\section*{When the averaged vulnerability factor fails for long workload phases}

A processor runs in a steady neutron beam and alternates between a compute phase of length $A$ and an idle phase of length $B$. One cycle lasts $L=A+B$, with $A>0$ and $B>0$. The question is how long it runs on average until its first failure, and when this time follows from the vulnerable fraction of the cycle alone.

\subsection*{Premises of the two-phase model}

Upsets form a Poisson process with constant rate $\lambda=\Phi\Sigma$, where $\Phi$ is the neutron flux and $\Sigma$ is the total upset cross section of the stored state. During compute, every upset causes a failure at once. During idle, no upset causes a failure, and the whole state is rewritten before the next compute phase, so idle upsets leave no trace. The beam stays on throughout, and time counts in both phases.

The mean time to failure (MTTF) depends on the starting point. Let $T_C$ be its value for a start at the beginning of compute, and $T_I$ for a start at the beginning of idle. Two dimensionless numbers describe the cycle:
\begin{equation}
x=\lambda A,\qquad f=\frac{A}{L}.
\end{equation}
Here $x$ is the mean number of upsets in one compute phase, and $f$ is the architectural vulnerability factor (AVF) of this model. The averaged estimate replaces the switching failure rate by the constant rate $\lambda f$:
\begin{equation}
T_0=\frac{1}{\lambda f}=\frac{L}{\lambda A}.
\label{eq:avf}
\end{equation}

\subsection*{Solution with two unknowns}

A compute phase is survived with probability $e^{-x}$. The mean time spent in it before failure or phase end is
\begin{equation}
\int_0^A e^{-\lambda t}\,dt=\frac{1-e^{-x}}{\lambda}.
\end{equation}
After a survived compute phase, the remaining mean time is $T_I$. An idle phase adds $B$ and leads back to the start of compute. Hence
\begin{equation}
T_C=\frac{1-e^{-x}}{\lambda}+e^{-x}\,T_I,\qquad T_I=B+T_C.
\end{equation}
Both times are finite, because each cycle ends in failure with the same nonzero probability $1-e^{-x}$. Inserting the second equation into the first and dividing by $1-e^{-x}$ gives
\begin{equation}
T_C=\frac{1}{\lambda}+\frac{L-A}{e^{\lambda A}-1},\qquad T_I=T_C+L-A.
\label{eq:exact}
\end{equation}

\subsection*{Error of the averaged estimate}

Since $L=A+B$, the estimate can be written as $T_0=1/\lambda+B/x$. Subtracting it from the closed form yields
\begin{equation}
T_C=T_0-B\,h(x),\qquad T_I=T_0+B\,[1-h(x)],\qquad h(x)=\frac1x-\frac{1}{e^x-1}.
\label{eq:h}
\end{equation}
The derivative is
\begin{equation}
h'(x)=\frac{1}{4\sinh^2(x/2)}-\frac{1}{x^2}<0,
\end{equation}
because $\sinh(x/2)>x/2$ for $x>0$. The function therefore falls from its limit $1/2$ at $x\to0$ to zero at $x\to\infty$, and $0<h<1/2$ in between. The estimate is too long for a compute start and too short for an idle start.

For the compute start, the ratio of the two times is
\begin{equation}
\frac{T_C}{T_0}=f+(1-f)\,\frac{x}{e^x-1}.
\label{eq:ratio}
\end{equation}
The factor $x/(e^x-1)$ falls steadily from 1 to 0: the numerator of its derivative, $e^x-1-xe^x$, vanishes at $x=0$ and has the negative slope $-xe^x$ for $x>0$. At fixed $f$, the ratio thus falls from 1 towards $f$, and the estimate overstates the MTTF by a factor that approaches $1/f$.

The relative error, measured against $T_0$, obeys
\begin{equation}
\delta=\frac{T_0-T_C}{T_0}=(1-f)\left(1-\frac{x}{e^x-1}\right)<\frac{(1-f)\,x}{2},
\label{eq:delta}
\end{equation}
where the inequality follows from $h<1/2$. At fixed $f<1$, this error vanishes only in the limit $\lambda A\to0$. It also vanishes at any fixed $\lambda A$ when $f\to1$, since the idle phase then disappears.

For the idle start, the estimate errs in the other direction:
\begin{equation}
\frac{T_I-T_0}{T_0}=(1-f)\left(x-1+\frac{x}{e^x-1}\right).
\end{equation}
At fixed $f<1$, this grows without bound as $x$ increases.

\subsection*{Numbers}

Take an assumed upset rate $\lambda=0.01\ \mathrm{s^{-1}}$ and a workload with $f=0.2$. Three schedules share this fraction and differ in the length of their phases. The averaged estimate is the same for all of them, $T_0=500$ s.

\begin{center}
\begin{tabular}{rrrrr}
$A$ (s) & $\lambda A$ & $T_C$ (s) & $T_I$ (s) & $T_C/T_0$\\
\hline
1 & 0.0100 & 498 & 502 & 0.996\\
100 & 1 & 333 & 733 & 0.666\\
400 & 4 & 130 & 1730 & 0.260
\end{tabular}
\end{center}

As the phases lengthen, $T_C$ falls and $T_I$ rises, although the vulnerable fraction stays the same. A start in compute exposes the processor to a long vulnerable stretch at once, while a start in idle first grants a long immune stretch.

The compute phase length $A$ varies along the logarithmic axis of the figure, which shows $T_C$, $T_I$ and the estimate $T_0$ at fixed $\lambda=0.01\ \mathrm{s^{-1}}$ and $f=0.2$. For short phases both times lie close to $T_0$. As $A$ grows they separate, with $T_I$ rising above the estimate and $T_C$ falling below it.

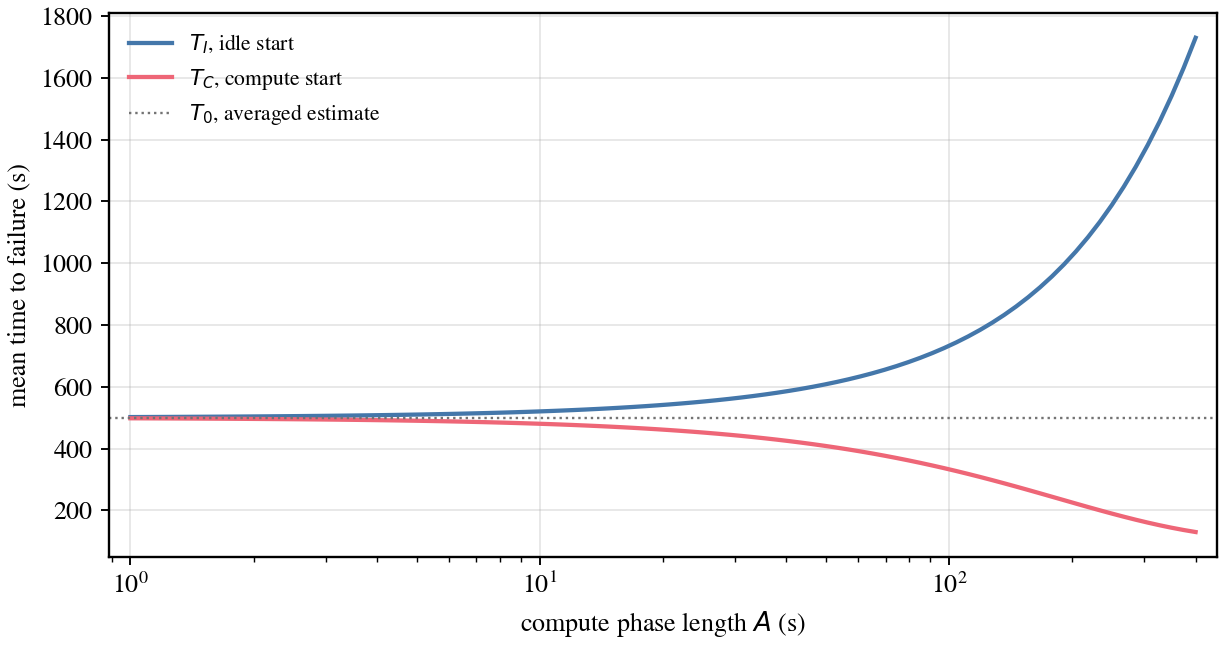

\subsection*{Comparison with the general statement}

Now let an upset at time $t$ cause an immediate failure with probability $v(t)$, independently of other upsets. Let $v$ be integrable over a cycle and have period $L$. Define
\begin{equation}
a(t)=\int_0^t v(s)\,ds,\qquad A=a(L)>0.
\end{equation}
Then $A$ is the effective vulnerable time per cycle, and again $x=\lambda A$ and $T_0=L/x$. The survival probability is $e^{-\lambda a(t)}$. Because $a(t+nL)=a(t)+nA$, its integral over all times is a geometric series of cycle integrals:
\begin{equation}
T=\int_0^\infty e^{-\lambda a(t)}\,dt
=\frac{1}{1-e^{-x}}\int_0^L e^{-\lambda a(t)}\,dt.
\label{eq:general}
\end{equation}

A constant profile $v=f$ has $a(t)=ft$, and \eqref{eq:general} returns $T=T_0$ for every $x$. Averaging is therefore harmless when there is a single phase of constant vulnerability, and two phases are the smallest number that can show the breakdown. With $v=1$ during compute and $v=0$ during idle, the cycle integral is $(1-e^{-x})/\lambda+Be^{-x}$, which reproduces $T_C$ in \eqref{eq:exact}.

For any profile, $0\le a(t)\le A$ within the first cycle, so
\begin{equation}
\frac{L}{e^x-1}\le T\le\frac{L}{1-e^{-x}}.
\end{equation}
These bounds differ by exactly $L$. The estimate $L/x$ lies between them, because $1-e^{-x}\le x\le e^x-1$. Hence
\begin{equation}
|T-T_0|\le L,\qquad \frac{|T-T_0|}{T_0}\le \lambda A.
\label{eq:bound}
\end{equation}
A small $\lambda A$ is thus sufficient for every periodic profile and every starting point. The two-phase model shows what happens without it: the vulnerable fraction no longer fixes the MTTF, and the phase lengths and the starting point enter.

\subsection*{A check for a test plan}

Suppose that runs start with compute and that the relative error $\delta$ may be at most $\varepsilon$. By \eqref{eq:delta}, it is sufficient that
\begin{equation}
A\le\frac{2\varepsilon}{(1-f)\,\lambda}.
\end{equation}
For $\varepsilon=0.05$ and the model values above, this allows compute phases up to 12.5 s. Solving $\delta=\varepsilon$ numerically with the full expression gives 12.8 s. For longer compute phases at the same $f$, use \eqref{eq:exact} in place of \eqref{eq:avf}.